# The G1–G2 scheme as the time-local form of the Hartree–Fock GKBA

**Problem.** Start from the Kadanoff–Baym equation with the second-Born self-energy.

- (a) Express the collision term through a two-particle matrix $c$.
- (b) Show that the generalized Kadanoff–Baym ansatz with Hartree–Fock propagators (HF-GKBA) is equivalent to a time-local equation for $c$.
- (c) Find the terms added by the $T$-matrix and $GW$ approximations.
- (d) Compare the costs of the memory form and the time-local form.
- (e) Find the break-even number of time steps for a graphene nanoribbon fragment with 30 sites.

## Premises and conventions

**1. System.** Fermions occupy $N_b$ orthonormal spin orbitals, $\hbar=1$, and

$$\hat H=\sum_{ij}h^0_{ij}(t)\,a_i^\dagger a_j+\frac12\sum_{ijkl}w_{ijkl}\,a_i^\dagger a_j^\dagger a_l a_k .$$

The interaction $w_{ijkl}=\langle ij|w|kl\rangle$ is Hermitian, is constant in time and commutes with the particle exchange $P$. Its antisymmetrised form $w^-=w(1-P)$ is therefore Hermitian too. For a one-particle matrix $X$ we write $X_1=X\otimes1$ and $X_2=1\otimes X$, and $\mathrm{Tr}_2$ is the trace over particle 2.

**2. Green's functions.** With

$$G^<_{ij}(t,t')=i\langle a_j^\dagger(t')a_i(t)\rangle,\qquad G^>_{ij}(t,t')=-i\langle a_i(t)a_j^\dagger(t')\rangle,$$

one has $G^\gtrless(t,t')^\dagger=-G^\gtrless(t',t)$. At equal times $G^<=i\rho$ and $G^>=-i\bar\rho$, where $\rho$ is the density matrix and $\bar\rho=1-\rho$.

**3. Initial state.** The state at $t_0$ is uncorrelated. Contour convolutions then obey the Langreth rule

$$(XY)^\gtrless(s,t)=\int_{t_0}^{s}dr\,(X^>-X^<)(s,r)\,Y^\gtrless(r,t)-\int_{t_0}^{t}dr\,X^\gtrless(s,r)\,(Y^>-Y^<)(r,t).\tag{1}$$

At equal times two of the four products cancel, and both components become

$$(XY)^\gtrless(t,t)=\int_{t_0}^{t}ds\,\big[X^>(t,s)Y^<(s,t)-X^<(t,s)Y^>(s,t)\big].\tag{2}$$

**4. Dynamics.** The Kadanoff–Baym equation is

$$i\partial_tG^<(t,t')=h(t)G^<(t,t')+(\Sigma G)^<(t,t'),\qquad h=h^0+\mathrm{Tr}_2[w^-\rho_2],\tag{3}$$

where $h$ is the Hermitian Hartree–Fock Hamiltonian. The second-Born self-energy, with its direct and exchange parts, is

$$\Sigma^\gtrless(t,s)=\mathrm{Tr}_2\big[w\,G_1^\gtrless(t,s)G_2^\gtrless(t,s)\,w^-\,G_2^\lessgtr(s,t)\big].\tag{4}$$

**5. Ansatz.** Inside the collision term, the HF-GKBA sets, for $t\ge s$,

$$G^\gtrless(t,s)=u(t,s)\,G^\gtrless(s,s),\qquad G^\gtrless(s,t)=G^\gtrless(s,s)\,u^\dagger(t,s).\tag{5}$$

The unitary propagator obeys $i\partial_tu(t,s)=h(t)u(t,s)$ with $u(s,s)=1$.

## (a) The collision term

Put $I(t)=(\Sigma G)^<(t,t)$. The adjoint of (3) gives the derivative of $G^<$ with respect to its second time. Adding the two equations at equal times gives

$$i\frac{d}{dt}G^<(t,t)=[h,G^<(t,t)]+I+I^\dagger .$$

Inserting $G^<=i\rho$ and multiplying by $-i$,

$$i\dot\rho=[h,\rho]-i\,(I+I^\dagger).$$

Now insert (4) into (2). The last factor $G(s,t)$ acts on particle 1 and can be moved inside the trace over particle 2. With the abbreviation $\mathcal G^\gtrless=G_1^\gtrless G_2^\gtrless$, this gives $-iI=\mathrm{Tr}_2[wc]$, where

$$c(t)=-i\int_{t_0}^{t}ds\,\big[\mathcal G^>(t,s)\,w^-\,\mathcal G^<(s,t)-\mathcal G^<(t,s)\,w^-\,\mathcal G^>(s,t)\big]\tag{6}$$

defines the two-particle correlation.

Since $\mathcal G^\gtrless(t,s)^\dagger=\mathcal G^\gtrless(s,t)$, the two products in the bracket are adjoints of each other. The bracket is anti-Hermitian, so $c^\dagger=c$. Since $P$ commutes with $\mathcal G^\gtrless$ and $Pw^-=w^-P=-w^-$, we also have $Pc=cP=-c$.

The adjoint of $-iI=\mathrm{Tr}_2[wc]$ is $iI^\dagger=\mathrm{Tr}_2[cw]$. Hence

$$\boxed{\,i\dot\rho=[h,\rho]+\mathrm{Tr}_2[w,c]\,}\tag{7}$$

## (b) Removing the memory integral

**Step 1: insert the ansatz.** Define $K(t,s)=u_1(t,s)u_2(t,s)$. By the product rule,

$$i\partial_tK=h^{(2)}(t)K,\qquad -i\partial_tK^\dagger=K^\dagger h^{(2)}(t),\qquad h^{(2)}=h_1+h_2,$$

and $K(t,t)=1$. Each pair of Green's functions carries a factor $(\pm i)^2=-1$, so (5) gives

$$\mathcal G^>(t,s)=-K(t,s)\,\bar\rho_1(s)\bar\rho_2(s),\qquad \mathcal G^<(s,t)=-\rho_1(s)\rho_2(s)\,K^\dagger(t,s).$$

The other two functions follow by interchanging $\rho$ and $\bar\rho$. The minus signs cancel in each product of (6), leaving

$$c(t)=-i\int_{t_0}^{t}ds\,K(t,s)\,\Psi(s)\,K^\dagger(t,s),\tag{8}$$

$$\Psi=\bar\rho_1\bar\rho_2\,w^-\rho_1\rho_2-\rho_1\rho_2\,w^-\bar\rho_1\bar\rho_2 .\tag{9}$$

The source $\Psi(s)$ contains density matrices at the single time $s$.

**Step 2: differentiate.** The time $t$ enters (8) through the upper limit, through $K$ and through $K^\dagger$. The Leibniz rule gives one term for each:

$$i\dot c=\Psi(t)-i\int_{t_0}^{t}ds\,\big[h^{(2)}(t)\,K\Psi(s)K^\dagger-K\Psi(s)K^\dagger\,h^{(2)}(t)\big].$$

The matrix $h^{(2)}(t)$ does not depend on $s$ and stands outermost, so it can be taken out of the integral. What remains is (8) again. Therefore

$$\boxed{\,i\dot c=[h_1+h_2,\,c]+\bar\rho_1\bar\rho_2\,w^-\rho_1\rho_2-\rho_1\rho_2\,w^-\bar\rho_1\bar\rho_2\,,\qquad c(t_0)=0\,}\tag{10}$$

Equations (7) and (10) form the G1–G2 scheme. Every quantity in them is taken at the same time $t$.

**Step 3: prove the converse.** Let $\rho$ and $c$ solve (7) and (10), and set $\tilde c(t)=K^\dagger(t,t_0)\,c(t)\,K(t,t_0)$. The derivatives of the propagators cancel the commutator, so

$$i\,\frac{d\tilde c}{dt}=K^\dagger(t,t_0)\,\Psi(t)\,K(t,t_0).$$

Integrate from $\tilde c(t_0)=0$ and transform back with $K(t,t_0)K^\dagger(s,t_0)=K(t,s)$. The result is (8).

Under premises 1 to 5, the memory form and the time-local form thus have the same solutions. The proof allows any continuous driving $h^0(t)$ and includes the dependence of $h$ on $\rho(t)$.

## (c) The $T$-matrix and $GW$ approximations

These approximations replace (4) by a resummation. They keep (7) and take $c$ from a pair propagator $A$ that obeys the contour equation

$$A=A_0+A_0vA=A_0+AvA_0 .$$

Define $D(t)=(A-A_0)^\gtrless(t,t)$, which by (2) is the same for both components, and $F(t)=i(A_0^>-A_0^<)(t,t)$. The two channels are specified in the table.

| | Particle–particle $T$ matrix | $GW$ |
|---|---|---|
| $A$ acts on | two-particle vectors | one-particle matrices $X$ |
| $A_0^\gtrless(t,s)$ | $i\mathcal G^\gtrless(t,s)$ | $X\mapsto-iG^\gtrless(t,s)XG^\lessgtr(s,t)$ |
| $v$ | $w$ | $X\mapsto\mathrm{Tr}_2[wX_2]$ |
| $c$ | $c=iD(1-P)$ | $\mathrm{Tr}_2[cX_2]=iDX$ |
| $F$ | $1-\rho_1-\rho_2$ | $X\mapsto[X,\rho]$ |
| $M$ | $h^{(2)}$ | $X\mapsto[h,X]$ |

The last row follows from (5), which gives, for $t\ge s$,

$$i\partial_tA_0^\gtrless(t,s)=M(t)A_0^\gtrless(t,s),\qquad -i\partial_tA_0^\gtrless(s,t)=A_0^\gtrless(s,t)M(t).$$

Apply (1) to $A=A_0+AvA_0$ with $s\le t$ and differentiate with respect to $t$. Each $A_0$ supplies a factor $M$ on the right, and the upper limit of the second integral supplies $vF$:

$$-i\partial_tA^\gtrless(s,t)=A^\gtrless(s,t)\,(M+vF)(t).$$

Next apply (2) to $A-A_0=A_0vA$:

$$D(t)=\int_{t_0}^{t}ds\,\big[A_0^>(t,s)\,v\,A^<(s,t)-A_0^<(t,s)\,v\,A^>(s,t)\big].$$

Differentiate as in Step 2. The integrand contributes $MD-D(M+vF)$ to $i\dot D$. In the boundary term, insert $A^\gtrless(t,t)=A_0^\gtrless(t,t)+D$. The sum is

$$i\dot D=[M,D]+i\,\big(A_0^>vA_0^<-A_0^<vA_0^>\big)(t,t)+FvD-DvF .$$

On converting $D$ to $c$, the first two terms reproduce the right side of (10), with $w$ in place of $w^-$ for $GW$. The last two terms add

$$T\text{ matrix:}\quad(1-\rho_1-\rho_2)\,w\,c-c\,w\,(1-\rho_1-\rho_2),$$

$$GW:\quad\big[\mathrm{Tr}_3(w_{13}c_{32}),\rho_1\big]+\big[\mathrm{Tr}_3(c_{13}w_{32}),\rho_2\big],$$

where the subscripts name the particles acted on. Both additions are linear in $c$ and local in time.

## (d) Cost

**Counting rules.** We count multiplications and keep the leading power of the basis size. Each of the $N_t$ steps evaluates the right side once, and the memory integral at step $n$ has $n$ quadrature points. For a dense four-index array, multiplying one index by a matrix costs $N_b^5$. So does contracting two such arrays over three indices.

**Memory form.** Each of $\Sigma^>$ and $\Sigma^<$ in (4) takes three one-index products and one contraction. Hence

$$C_{\rm mem}=\sum_{n=1}^{N_t}8N_b^5\,n=4N_b^5\,N_t(N_t+1).$$

**Time-local form.** Because $\bar\rho_1\bar\rho_2=1-\rho_1-\rho_2+\rho_1\rho_2$, the terms of fourth order in $\rho$ cancel in (9). Using $PcP=c$ and $c^\dagger=c$, equation (10) becomes

$$i\dot c=(Y+PYP)-(Y+PYP)^\dagger,\qquad Y=h_1c+\big(\tfrac12-\rho_1\big)w^-\rho_1\rho_2 .\tag{11}$$

Forming $Y$ takes four one-index products, and the collision term in (7) takes one contraction. Exchange and adjoint need no multiplication. Hence

$$C_{\rm loc}=5N_b^5\,N_t .$$

The cost is linear in $N_t$, and the storage of $c$ is $N_b^4$ numbers, independent of $N_t$. The terms of part (c) contain products of $N_b^2\times N_b^2$ matrices. For dense $w$ they raise the cost to order $N_b^6N_t$, which is still linear in time.

## (e) Nanoribbon fragment

**Model.** Assume a Hubbard model on a zigzag strip of $m$ fused hexagons. It has $N=4m+2$ sites and $B=5m+1$ bonds. For $N=$ 30 this means $m=$ 7 and $B=$ 36. The matrix $h^0$ contains nearest-neighbour hopping and site energies, the interaction is an on-site repulsion $U$, and $\rho$ is diagonal in spin and equal for both spins. Indices now label sites, and we count again to use this sparsity.

The Hamiltonian $h_{ij}=h^0_{ij}+U\rho_{ii}\delta_{ij}$ has $N+2B$ entries to be multiplied, here 102.

**Time-local form.** For equal spins $w^-$ vanishes, so that block of $c$ stays zero. The block $c_{ijkl}=\langle i{\uparrow}\,j{\downarrow}|c|k{\uparrow}\,l{\downarrow}\rangle$ closes the equations. The collision term is $U(c_{iiji}-c_{ijjj})$, and (11) gives

$$Y_{ijkl}=\sum_ph_{ip}\,c_{pjkl}+U\big(\tfrac12\delta_{ij}-\rho_{ij}\big)\rho_{jk}\rho_{jl}.$$

The first term costs $(N+2B)N^3$. The second costs $N^4$ once the $N^3$ products $\rho_{jk}\rho_{jl}$ are tabulated. Thus

$$C_{\rm loc}=2(N+B)N^3N_t .$$

**Memory form.** Equation (4) reduces to $\Sigma^\gtrless_{ij}(t,s)=U^2\,G^\gtrless_{ij}(t,s)^2\,G^\lessgtr_{ji}(s,t)$. Forming it costs of order $N^2$ per quadrature point, as does advancing $G^\gtrless(t,s)$ with the sparse $h$. The leading cost is that of the two matrix products in (2), namely $2N^3$ per point. Thus

$$C_{\rm mem}=N^3N_t(N_t+1).$$

This form stores $G^\gtrless(t,s)$ for all earlier $s$, which is $2N^2N_t$ numbers. That equals the $N^4$ numbers of $c$ at $N_t=N^2/2=$ 450.

**Break-even.** Setting $C_{\rm mem}=C_{\rm loc}$ gives

$$\boxed{\,N_t^*=2(N+B)-1\,}$$

which is independent of the values of the hopping and of $U$. For an assumed step of 0.02 fs, a run of 100 fs has 5000 steps and needs:

| | Multiplications | Stored complex numbers |
|---|---|---|
| Memory form | 6.75 × 10¹¹ | 9.00 × 10⁶ |
| G1–G2 scheme | 1.78 × 10¹⁰ | 8.10 × 10⁵ |

In this model and with these counting rules, the two forms break even at $N_t^*=$ **131 steps**, or 2.62 fs. Over the whole run the G1–G2 scheme needs fewer multiplications by the factor $(N_t+1)/(N_t^*+1)=$ 37.9.

How does the advantage of the time-local form depend on the length of the run? The plot shows $C_{\rm mem}$ and $C_{\rm loc}$ against $N_t$ on logarithmic axes, for the fragment with $N=$ 30 sites and $B=$ 36 bonds. The memory form is cheaper for short runs, but its cost grows quadratically while that of the G1–G2 scheme grows linearly, so the curves cross at 131 steps and the gap widens steadily up to and beyond the 5000 steps of the whole run.

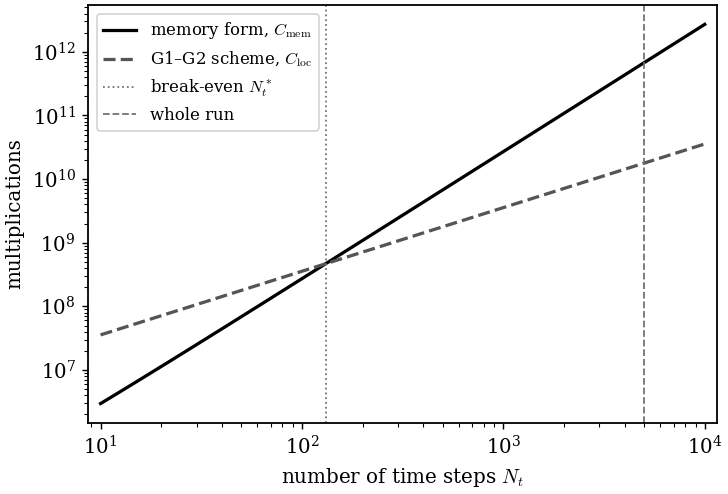

